# Which mass sets the cyclotron frequency when the field is tilted from the axes of an ellipsoidal valley?

**Question**

An n-type semiconductor has a conduction-band valley whose constant-energy surfaces are ellipsoids, with principal effective masses $m_1, m_2, m_3$. For a magnetic field along axis 3, I find that electrons circulate at $\omega_c = eB/\sqrt{m_1 m_2}$.

What replaces $\sqrt{m_1 m_2}$ when the field points in an arbitrary direction? What does the result become for a spheroid with the field at an angle $\theta$ to its symmetry axis? And does the answer depend on the electron's energy, on its motion along the field, or on temperature?

---

**Answer**

With $a_1, a_2, a_3$ the direction cosines of the field relative to the principal axes, the cyclotron mass is

$$m_c=\sqrt{\frac{m_1m_2m_3}{m_1a_1^2+m_2a_2^2+m_3a_3^2}} .$$

This is the Shockley formula. I derive it from the equation of motion, then again from the area of the orbit in $k$-space. The second route shows explicitly how energy and motion along the field drop out.

## Premises and conventions

- SI units are used, and $e>0$, so an electron has charge $-e$.
- The wave vector $\mathbf k$ is measured from the valley minimum and the energy $E$ from the band edge. Along the principal axes,

$$E(\mathbf k)=\frac{\hbar^2}{2}\left(\frac{k_1^2}{m_1}+\frac{k_2^2}{m_2}+\frac{k_3^2}{m_3}\right),\qquad m_1,m_2,m_3>0 .$$

- The field is uniform and constant, $\mathbf B=B\,\mathbf b$ with $B>0$, $\mathbf b=(a_1,a_2,a_3)$ and $a_1^2+a_2^2+a_3^2=1$.
- There is no electric field and no scattering. The electron obeys the semiclassical equations

$$\mathbf v=\frac1\hbar\nabla_{\mathbf k}E,\qquad \hbar\,\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B .$$

- The cyclotron mass is defined by $m_c=eB/\omega_c$, where $\omega_c$ is the angular frequency of the orbit.

## Step 1: Write the motion as a linear system

The dispersion gives $v_i=\hbar k_i/m_i$, so $\hbar\dot k_i=m_i\dot v_i$. Since $-\mathbf v\times\mathbf b=\mathbf b\times\mathbf v$, the force equation becomes

$$m_i\dot v_i=eB\,(\mathbf b\times\mathbf v)_i .$$

Written out by components,

$$\begin{aligned}
\dot v_1&=\frac{eB}{m_1}(a_2v_3-a_3v_2),\\
\dot v_2&=\frac{eB}{m_2}(a_3v_1-a_1v_3),\\
\dot v_3&=\frac{eB}{m_3}(a_1v_2-a_2v_1).
\end{aligned}$$

These equations are linear with constant coefficients, so we try $\mathbf v=\mathbf u\,e^{eBst}$ with a constant vector $\mathbf u$. The number $s$ has the dimension of an inverse mass. A nonzero $\mathbf u$ exists if and only if

$$\det\begin{pmatrix}
-s&-a_3/m_1&a_2/m_1\\
a_3/m_2&-s&-a_1/m_2\\
-a_2/m_3&a_1/m_3&-s
\end{pmatrix}=0 .$$

## Step 2: Expand the determinant

Expanding along the first row gives three contributions:

$$\begin{aligned}
&-s\left(s^2+\frac{a_1^2}{m_2m_3}\right),\\
&+\frac{a_3}{m_1}\left(-\frac{s\,a_3}{m_2}-\frac{a_1a_2}{m_2m_3}\right),\\
&+\frac{a_2}{m_1}\left(\frac{a_1a_3}{m_2m_3}-\frac{s\,a_2}{m_3}\right).
\end{aligned}$$

The two terms containing $a_1a_2a_3$ cancel. What remains is

$$-s\,(s^2+S)=0,\qquad S=\frac{a_1^2}{m_2m_3}+\frac{a_2^2}{m_1m_3}+\frac{a_3^2}{m_1m_2}.$$

Over a common denominator,

$$S=\frac{m_1a_1^2+m_2a_2^2+m_3a_3^2}{m_1m_2m_3}.$$

The masses are positive and $\mathbf b$ is a unit vector, so $S>0$. The three roots $s=0$ and $s=\pm i\sqrt S$ are therefore distinct, and their eigenvectors span all possible velocities.

For $s=0$ the equations require $\mathbf b\times\mathbf u=0$, which means a constant velocity parallel to the field. The other two roots describe an oscillation at

$$\omega_c=eB\sqrt S .$$

Hence every solution is a steady drift along $\mathbf B$ plus a periodic part with this one frequency. The definition $m_c=eB/\omega_c$ gives $m_c=1/\sqrt S$, or

$$\boxed{\,m_c^2=\frac{m_1m_2m_3}{m_1a_1^2+m_2a_2^2+m_3a_3^2}\,}$$

For a field along axis 3, $a_3^2=1$ and the other cosines vanish. The formula then returns your $m_c=\sqrt{m_1m_2}$. For three equal masses $m$ it returns $m_c=m$ in every direction.

## Step 3: Confirm it from the orbit area

The force equation gives $\mathbf b\cdot\dot{\mathbf k}=0$, so $\kappa=\mathbf b\cdot\mathbf k$ is conserved. Energy is conserved too, because $\dot E=\hbar\,\mathbf v\cdot\dot{\mathbf k}=0$. The orbit in $k$-space is thus the ellipse in which the plane $\mathbf b\cdot\mathbf k=\kappa$ cuts the energy ellipsoid. Let $A(E,\kappa)$ be its area.

**From area to mass.** Let $v_\perp$ be the magnitude of the velocity component perpendicular to $\mathbf B$. The electron moves along the orbit at the rate $|\dot{\mathbf k}|=eBv_\perp/\hbar$, so its period is

$$\tau=\oint\frac{dl}{|\dot{\mathbf k}|}=\frac{\hbar}{eB}\oint\frac{dl}{v_\perp}.$$

In the plane of the orbit, the energy gradient has magnitude $\hbar v_\perp$. The strip between the orbits of energy $E$ and $E+dE$ therefore has width $dE/(\hbar v_\perp)$, which gives

$$\frac{\partial A}{\partial E}=\frac1\hbar\oint\frac{dl}{v_\perp},\qquad
\tau=\frac{\hbar^2}{eB}\frac{\partial A}{\partial E}.$$

With $\omega_c=2\pi/\tau$, the cyclotron mass is

$$m_c=\frac{\hbar^2}{2\pi}\frac{\partial A}{\partial E}.$$

**The area.** Substitute $k_i=\sqrt{m_i}\,q_i$. The ellipsoid becomes a sphere with $q^2=2E/\hbar^2$, and the plane becomes

$$\sum_i a_i\sqrt{m_i}\,q_i=\kappa .$$

Its distance from the origin is $|\kappa|/D$, where $D^2=m_1a_1^2+m_2a_2^2+m_3a_3^2$. It cuts the sphere in a disc of area

$$A_q=\pi\left(\frac{2E}{\hbar^2}-\frac{\kappa^2}{D^2}\right),$$

provided that the bracket is positive.

To convert this area back, consider the thin slice between $\kappa$ and $\kappa+d\kappa$. To first order its volume is $A\,d\kappa$ in $k$-space and $A_q\,d\kappa/D$ in $q$-space. The substitution multiplies volumes by $\sqrt{m_1m_2m_3}$, so

$$A=\frac{\sqrt{m_1m_2m_3}}{D}\,\pi\left(\frac{2E}{\hbar^2}-\frac{\kappa^2}{D^2}\right).$$

Differentiating at fixed $\kappa$ gives

$$m_c=\frac{\hbar^2}{2\pi}\cdot\frac{\sqrt{m_1m_2m_3}}{D}\cdot\frac{2\pi}{\hbar^2}=\frac{\sqrt{m_1m_2m_3}}{D},$$

in agreement with Step 2.

This also answers your last question. The area depends on $E$ and $\kappa$, but its energy derivative does not. With fixed masses, all orbiting electrons in the valley share one frequency, however temperature distributes them over $E$ and $\kappa$.

## Step 4: Specialise to a spheroid

Let axis 3 be the symmetry axis, with $m_1=m_2=m_t$ and $m_3=m_l$. If the field makes an angle $\theta$ with this axis, then $a_3^2=\cos^2\theta$ and $a_1^2+a_2^2=\sin^2\theta$. Therefore

$$\frac1{m_c^2}=\frac{m_t\sin^2\theta+m_l\cos^2\theta}{m_t^2m_l}
=\frac{\cos^2\theta}{m_t^2}+\frac{\sin^2\theta}{m_tm_l}.$$

The azimuth of the field has dropped out. The mass is $m_t$ at $\theta=0$ and $\sqrt{m_tm_l}$ at $\theta=\pi/2$. To see what happens in between, write

$$\frac1{m_c^2}=\frac1{m_t^2}-\frac{\sin^2\theta}{m_t}\left(\frac1{m_t}-\frac1{m_l}\right).$$

For $m_l>m_t$ the last bracket is positive, so $m_c$ grows steadily as the field tilts from the axis towards the perpendicular plane.

## Numerical illustration

Take one spheroidal valley of a model n-type semiconductor, with assumed masses $m_t=$ 0.2 $m_e$ and $m_l=$ 0.9 $m_e$, where $m_e$ is the free-electron mass. Let a field of 1 T be tilted by 60° from the valley axis.

In units of $1/m_e^2$, the two terms of the spheroid formula are

- $\cos^2\theta/m_t^2$: 6.25
- $\sin^2\theta/(m_tm_l)$: 4.17

Their sum is 10.4, and the inverse square root gives

$$m_c=\frac{m_e}{\sqrt{m_e^2/m_c^2}}$$

with the value $m_c=$ 0.310 $m_e$. The corresponding frequency $f_c=eB/(2\pi m_c)$ is 90.3 GHz.

With the same field along the valley axis, the mass would be $m_t$ and the frequency 140 GHz. In this model, the tilt therefore lowers the cyclotron frequency by a factor of 1.55.

The cyclotron mass at each tilt angle is compared here with its two limits, $m_t$ for a field along the valley axis and $\sqrt{m_tm_l}$ for a field perpendicular to it, with $m_t=$ 0.2 $m_e$ and $m_l=$ 0.9 $m_e$ held fixed. The curve leaves the lower limit slowly, climbs throughout, and levels off at the upper limit of 0.424 $m_e$.

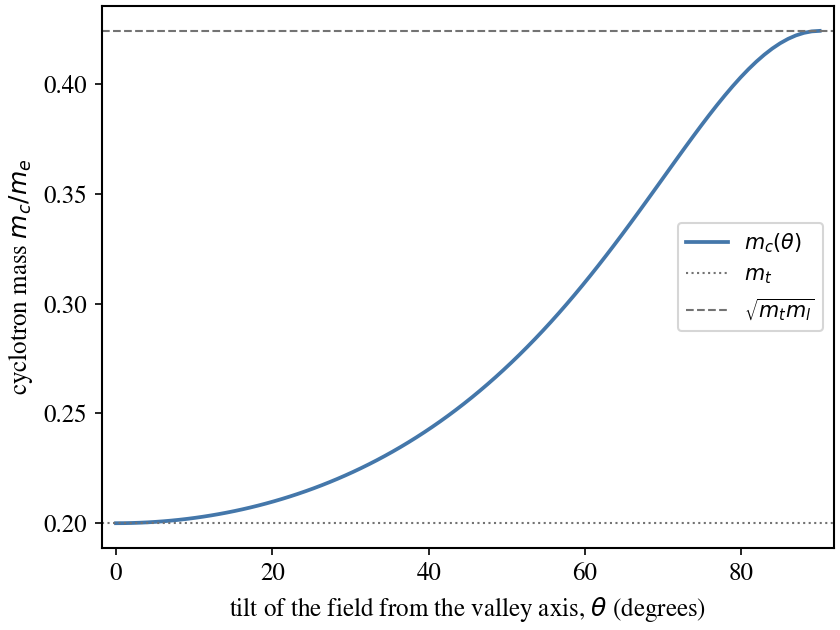

